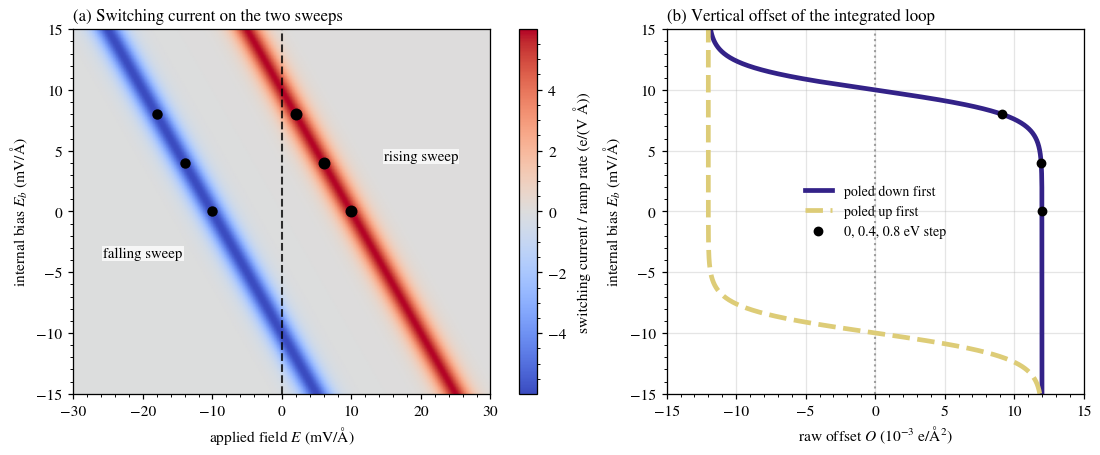

A model ferroelectric film consists of independent grains that switch without rate dependence or leakage. It is poled down and returned to zero applied field, the integrator is zeroed, and a saturating loop is recorded. The raw offset $O$ is the mean of the integrated readings at the two loop tips.

One such film has an internal bias $E_b$ that puts the solid curve in (b) exactly on the dotted line. Its bias then grows by 0.5 mV/Å, and the whole procedure, poling included, is repeated. Use the colour in (a), at the same bias and at zero applied field, to predict the change in $O$, in units of $10^{-3}\ e/\text{Å}^2$.

**A.** No change  
**B.** A rise of about 3  
**C.** A fall of about 3  
**D.** A fall of about 0.08

**Answer: C.**

Carry the height of the solid curve's zero across to the dashed line in (a). You land on the crest of the red band, where the switching current divided by ramp rate is about 6 e/(V Å). This is $dP/dE$ on the rising sweep, with $P$ the switchable polarization and $E$ the applied field.

The grains respond to $E+E_b$. A little more bias therefore changes the polarization left after down poling by as much as an equal step along the rising sweep would. Zeroing the integrator in that state stores its polarization with a minus sign, $O=-P(E=0)$, so

$$\Delta O\simeq-\frac{dP}{dE}\,\Delta E_b=-6\times0.5=-3,$$

because 1 e/(V Å) is the same as $10^{-3}\ e/\text{Å}^2$ per mV/Å. Panel (b) confirms it: half a unit above its zero, the solid curve has moved about 3 to the left.

**Why the others fail**

**A** applies a correct rule to the wrong situation. A constant added to one integrated loop leaves no trace in its current. Here, however, the constant is set by the starting polarization, and the bias changes that.

**B** has the right size but omits the minus sign from zeroing. The extra bias favours up, so the starting polarization rises and the offset falls.

**D** takes the slope of (b) as drawn, vertical over horizontal, and gets $0.5/6$. Bias is on the vertical axis there, so the sensitivity of the offset is the inverse of that slope. The flatter the solid curve looks, the more strongly $O$ responds.

Each band in (a) has its own curve in (b). Where the dashed line cuts the red band, the solid curve sweeps sideways. Where it cuts the blue band, the yellow curve does, because a film poled up first returns to zero field on the falling sweep. A current measured at one field, on the sweep that matches the poling, thus gives the bias sensitivity of a charge offset obtained from a complete loop.